\section{Radius-independent body capacitance of a circular wire}

The charge in a gated wire is spread over the cross-section, so the mean potential of the electrons differs from the potential at the wire surface. This difference acts as a capacitance in series with the gate insulator. For a circular wire whose charge profile keeps its shape when lengths are scaled with the radius, this capacitance per length does not depend on the radius.

\subsection{Premises and conventions}

A long straight wire occupies $0\le r\le R$ and has the uniform absolute permittivity $\varepsilon_s$. A concentric insulator of thickness $t$ and absolute permittivity $\varepsilon_{ox}$ surrounds it, and the gate metal begins at $r=R+t$. There is no fixed charge in the wire, in the insulator or at their interface. All quantities are uniform along the axis and independent of the azimuthal angle.

The wire holds $n$ electrons per length. With $q>0$ the elementary charge, its charge per length is $-qn$. The transverse envelope $\psi(r)$ is normalized,
\begin{equation}
\int_0^R |\psi(r)|^2\,2\pi r\,dr=1 ,
\end{equation}
and the charge density is $\rho(r)=-qn|\psi(r)|^2$. With $x=r/R$, the dimensionless profile is $g(x)=R^2|\psi(Rx)|^2$. It is taken to be bounded, $g\le G$, and piecewise continuous. The fraction of the charge within $x$ is
\begin{equation}
P(x)=2\pi\int_0^x g(s)\,s\,ds,\qquad P(0)=0,\qquad P(1)=1 .
\label{eq:P}
\end{equation}
The bound on $g$ gives
\begin{equation}
0\le P(x)\le \pi G x^2 .
\label{eq:bound}
\end{equation}

The envelope is \emph{frozen} in two senses: $g$ does not change when $n$ changes, and wires of different $R$ are compared at the same function $g(x)$.

Let $\phi(r)$ be the electrostatic potential, $\phi_s=\phi(R)$ its surface value, and
\begin{equation}
\bar\phi=\int_0^R \phi(r)\,|\psi(r)|^2\,2\pi r\,dr=\int_0^1\phi(Rx)\,P'(x)\,dx
\label{eq:mean}
\end{equation}
its mean over the electron density. The second form follows from $P'(x)=2\pi x\,g(x)$. The body capacitance per length $C_b$ is defined by
\begin{equation}
\frac{1}{C_b}=\frac{d(\phi_s-\bar\phi)}{d(qn)} .
\label{eq:def}
\end{equation}
All capacitances below are per length of wire, and $1/C_b$ denotes the inverse of such a quantity.

\subsection{Field and potential in the wire}

Gauss's law is applied to a coaxial cylinder of radius $r\le R$ and length $\ell$. By symmetry the field is radial and no flux passes through the end faces, so
\begin{equation}
\varepsilon_s E_r(r)\,2\pi r\,\ell=-qn\,P(r/R)\,\ell .
\end{equation}
Hence
\begin{equation}
E_r(r)=-\frac{qn}{2\pi\varepsilon_s}\,\frac{P(r/R)}{r} .
\label{eq:field}
\end{equation}
Since $E_r=-d\phi/dr$, integration from $r=Rx$ to the surface gives
\begin{equation}
\phi_s-\phi(Rx)=-\int_{Rx}^{R}E_r(r)\,dr
=\frac{qn}{2\pi\varepsilon_s}\int_{Rx}^{R}\frac{P(r/R)}{r}\,dr .
\end{equation}
The substitution $r=Rs$ turns $dr/r$ into $ds/s$, and the radius cancels:
\begin{equation}
\phi_s-\phi(Rx)=\frac{qn}{2\pi\varepsilon_s}\,U(x),\qquad
U(x)=\int_x^1\frac{P(s)}{s}\,ds .
\label{eq:U}
\end{equation}
By \eqref{eq:bound} the integrand is at most $\pi G s$, so $U(0)$ is finite. The difference is not negative: electrons lower the potential inside the wire relative to its surface.

\subsection{Averaging over the electron density}

Because $\int_0^1P'(x)\,dx=1$, equations \eqref{eq:mean} and \eqref{eq:U} give
\begin{equation}
\phi_s-\bar\phi=\frac{qn}{2\pi\varepsilon_s}\int_0^1P'(x)\,U(x)\,dx .
\label{eq:avg}
\end{equation}
Integration by parts, with $U'(x)=-P(x)/x$, yields
\begin{equation}
\int_0^1P'U\,dx=\Big[P\,U\Big]_0^1+\int_0^1\frac{P(x)^2}{x}\,dx .
\end{equation}
The boundary term vanishes at $x=1$ because $U(1)=0$, and at $x=0$ because $P(0)=0$ while $U(0)$ is finite. Define
\begin{equation}
K=\int_0^1\frac{P(x)^2}{x}\,dx .
\label{eq:K}
\end{equation}
Then $\phi_s-\bar\phi=qnK/(2\pi\varepsilon_s)$. Since the profile is frozen, $K$ does not depend on $n$, and \eqref{eq:def} gives
\begin{equation}
\boxed{\;\frac{1}{C_b}=\frac{1}{2\pi\varepsilon_s}\int_0^1\frac{P(x)^2}{x}\,dx\;}
\label{eq:result}
\end{equation}
The right-hand side contains the permittivity and the function $P(x)$, but not $R$. This proves the radius independence under the stated premises.

The field energy gives the same capacitance. Per length, the energy stored inside the wire is
\begin{align}
W_s&=\int_0^R\frac{\varepsilon_s}{2}E_r(r)^2\,2\pi r\,dr\\
&=\frac{(qn)^2}{4\pi\varepsilon_s}\int_0^1\frac{P(x)^2}{x}\,dx
=\frac{(qn)^2}{2C_b} .
\label{eq:energy}
\end{align}
Thus $C_b$ is also the capacitance that stores the energy of the field within the semiconductor.

\subsection{Uniform charge}

For uniform charge $g=1/\pi$, and \eqref{eq:P} gives $P(x)=x^2$. Therefore
\begin{equation}
K=\int_0^1x^3\,dx=\frac14,\qquad
\frac{1}{C_b}=\frac{1}{8\pi\varepsilon_s},\qquad C_b=8\pi\varepsilon_s .
\label{eq:uniform}
\end{equation}

The potential itself shows where the factor comes from. Equation \eqref{eq:U} becomes
\begin{equation}
\phi_s-\phi(Rx)=\frac{qn}{4\pi\varepsilon_s}\,(1-x^2) .
\end{equation}
The mean of $x^2$ over the uniform disc is
\begin{equation}
\int_0^1x^2\,2x\,dx=\frac12 ,
\end{equation}
so the mean drop is $qn/(8\pi\varepsilon_s)$. The drop from surface to axis is twice as large, $qn/(4\pi\varepsilon_s)$. A capacitance defined through the axis potential would thus be $4\pi\varepsilon_s$, half the value that belongs to definition \eqref{eq:def}.

Divided by the circumference, the uniform-charge result reads
\begin{equation}
\frac{C_b}{2\pi R}=\frac{4\varepsilon_s}{R} .
\end{equation}
The capacitance per surface area falls as $1/R$; the circumference grows as $R$, and the product is constant.

The result can also be expressed by an equivalent charge cylinder. If the same charge sat on a thin cylinder of radius $r_e<R$, the drop between $r_e$ and $R$ would be $qn\ln(R/r_e)/(2\pi\varepsilon_s)$. Equating this to $qnK/(2\pi\varepsilon_s)$ gives
\begin{equation}
r_e=R\,e^{-K},\qquad R-r_e=R\,(1-e^{-K}) .
\label{eq:re}
\end{equation}
For uniform charge $r_e=R\,e^{-1/4}$. The equivalent depth scales with $R$, while the ratio $R/r_e$, which fixes the capacitance of coaxial cylinders, stays constant.

\subsection{Dependence on the profile}

The value of $K$ depends on the shape of the charge. Consider first $g(x)=(m+2)x^m/(2\pi)$ with $m\ge0$. Then $P(x)=x^{m+2}$ and
\begin{equation}
K=\int_0^1x^{2m+3}\,dx=\frac{1}{2(m+2)},\qquad
C_b=4\pi(m+2)\,\varepsilon_s .
\end{equation}
The case $m=0$ reproduces \eqref{eq:uniform}. A larger $m$ moves charge toward the surface and raises $C_b$.

As a second profile take $\psi\propto J_0(jr/R)$, where $j$ is the first positive zero of $J_0$. This is the lowest transverse state of a particle with isotropic transverse mass in a hard-wall cylinder. From $J_0'=-J_1$ and $J_1'(z)=J_0(z)-J_1(z)/z$ one finds
\begin{equation}
\frac{d}{dz}\left\{\frac{z^2}{2}\left[J_0(z)^2+J_1(z)^2\right]\right\}=z\,J_0(z)^2 .
\end{equation}
Integration and division by the value at $z=j$, where $J_0(j)=0$, give
\begin{equation}
P(x)=x^2\,\frac{J_0(jx)^2+J_1(jx)^2}{J_1(j)^2} .
\end{equation}
Inserted in \eqref{eq:K}, this yields $K=$ 0.681, which exceeds the uniform value $1/4$. The body capacitance of this profile is therefore smaller than $8\pi\varepsilon_s$, yet it is equally independent of $R$, since the state depends on $r/R$ alone.

The premise of a common function $g(x)$ is essential. Let the charge instead fill uniformly a surface layer of fixed thickness $\delta<R$, and put $b=1-\delta/R$. Then $P=0$ for $x<b$ and $P=(x^2-b^2)/(1-b^2)$ for $x\ge b$, so that
\begin{align}
K&=\frac{1}{(1-b^2)^2}\int_b^1\left(x^3-2b^2x+\frac{b^4}{x}\right)dx\\
&=\frac{(1-b^4)/4-b^2(1-b^2)-b^4\ln b}{(1-b^2)^2} .
\end{align}
This depends on $R$ through $b$. To find the limit $\delta/R\to0$, put $x=b+(1-b)v$ with $0\le v\le1$. Then
\begin{equation}
P=v\,\frac{2b+(1-b)v}{1+b}\;\longrightarrow\; v,\qquad
\frac{dx}{x}=\frac{(1-b)\,dv}{b+(1-b)v} ,
\end{equation}
and both forms converge uniformly in $v$ after division of the second by $1-b$. Consequently
\begin{equation}
\lim_{b\to1}\frac{K}{1-b}=\int_0^1v^2\,dv=\frac13 .
\end{equation}
Thus $C_b\,\delta/(6\pi\varepsilon_sR)\to1$ in this limit: for a thin layer of fixed thickness, $C_b$ grows in proportion to $R$ to leading order.

\subsection{Place in the intrinsic gate capacitance}

In the insulator the enclosed charge per length is $-qn$. Gauss's law gives $E_r=-qn/(2\pi\varepsilon_{ox}r)$, and the potential $\phi_G$ at the gate surface satisfies
\begin{equation}
\phi_G-\phi_s=\frac{qn}{2\pi\varepsilon_{ox}}\int_R^{R+t}\frac{dr}{r}
=\frac{qn}{C_{ox}},\qquad
C_{ox}=\frac{2\pi\varepsilon_{ox}}{\ln(1+t/R)} .
\label{eq:cox}
\end{equation}
Adding the drop in the wire gives
\begin{equation}
\phi_G-\bar\phi=\frac{qn}{C_e},\qquad
\frac{1}{C_e}=\frac{1}{C_{ox}}+\frac{1}{C_b} .
\label{eq:ce}
\end{equation}
The quantity $C_e$ is the electrostatic part of the gate capacitance.

The mean potential enters the electron energy as follows. Let one subband be occupied, and let each electron move in the mean-field potential energy $-q\phi(r)$. The transverse Hamiltonian is $\hat H=\hat T-q\phi$, where $\hat T$ contains the kinetic energy and the fixed confinement. Let the frozen envelope be smooth enough that $\langle\hat T\rangle$ is finite. The expectation value of $\hat H$ is then
\begin{equation}
E_1=\langle\hat T\rangle-q\bar\phi ,
\end{equation}
with $\langle\hat T\rangle$ independent of $n$. At fixed temperature the Fermi level in the wire is $E_F=E_1+u(n)$, where $u(n)$ is the chemical potential measured from the subband edge. Contacts hold $E_F$ fixed, so differentiation gives
\begin{equation}
0=-q\,\frac{d\bar\phi}{dn}+u'(n),\qquad
\frac{d\bar\phi}{d(qn)}=\frac{u'(n)}{q^2} .
\end{equation}
The gate voltage $V_G$ differs from $\phi_G$ by a constant set by the gate metal. With \eqref{eq:ce}, the intrinsic gate capacitance $C_g=d(qn)/dV_G$ obeys
\begin{equation}
\frac{1}{C_g}=\frac{1}{C_{ox}}+\frac{1}{C_b}+\frac{u'(n)}{q^2} .
\end{equation}
The body term is therefore a separate series contribution, distinct from the statistical term $u'(n)/q^2$.

\subsection{Numerical illustration: a vertical silicon wire}

Consider a vertical silicon wire at 300 K with the uniform charge approximation, $P(x)=x^2$. The model gives the wire the static dielectric constant of bulk silicon, 11.7 (compiled value, Ioffe Institute). The gate insulator is a model layer of thickness 1.5 nm with an assumed dielectric constant of 4. The electron line density is 1 per nm. Two radii are compared, 5 nm and 10 nm.

Equation \eqref{eq:uniform} gives, for both radii,
\begin{equation}
C_b=8\pi\varepsilon_s ,
\end{equation}
which equals 2.60 × 10⁻⁹ F/m. The corresponding mean drop $qn/C_b$ in the wire is 61.5 mV. Equations \eqref{eq:cox}, \eqref{eq:ce} and, with $K=1/4$, \eqref{eq:re} supply the remaining entries:

\begin{center}
\begin{tabular}{lcc}
\hline
Radius (nm) & 5 & 10\\
\hline
$C_{ox}$ (F/m) & 8.48 × 10⁻¹⁰ & 1.59 × 10⁻⁹\\
$C_b$ (F/m) & 2.60 × 10⁻⁹ & 2.60 × 10⁻⁹\\
$C_e$ (F/m) & 6.40 × 10⁻¹⁰ & 9.88 × 10⁻¹⁰\\
Insulator drop $qn/C_{ox}$ (mV) & 189 & 101\\
Mean body drop $qn/C_b$ (mV) & 61.5 & 61.5\\
Equivalent depth $R-r_e$ (nm) & 1.11 & 2.21\\
Body share $C_e/C_b$ & 0.246 & 0.379\\
\hline
\end{tabular}
\end{center}

The equivalent depth doubles with the radius while the body drop stays the same. The insulator drop falls, because $\ln(1+t/R)$ decreases with $R$ at fixed $t$. The body share of the electrostatic drop therefore rises from 0.246 to 0.379. The values of $C_{ox}$, $C_e$ and the body share belong to the model with its assumed insulator; $C_b=8\pi\varepsilon_s$ does not depend on that assumption.

Equation \eqref{eq:ce} adds the insulator drop and the mean body drop, which are plotted separately against the wire radius for uniform charge, with the line density fixed at 1 per nm, the insulator thickness at 1.5 nm, and the dielectric constants at 11.7 in the wire and 4 in the insulator. The body drop is a horizontal line, while the insulator drop falls with $R$ and crosses it at 16.8 nm. Beyond this radius the body takes the larger part of the electrostatic drop.

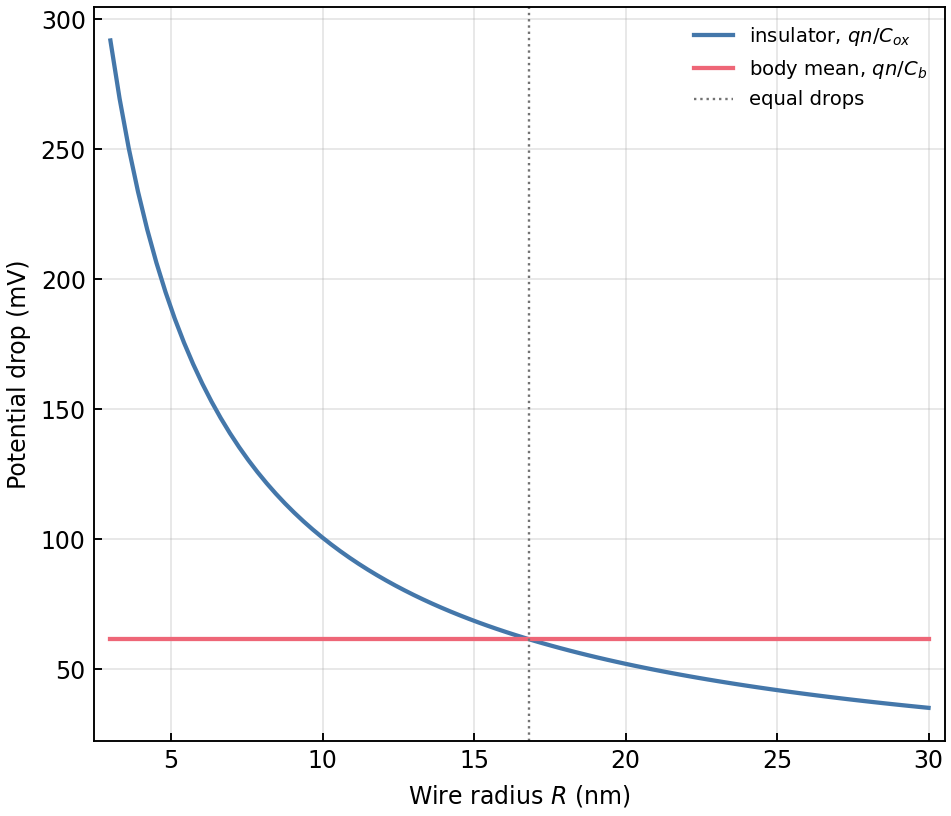

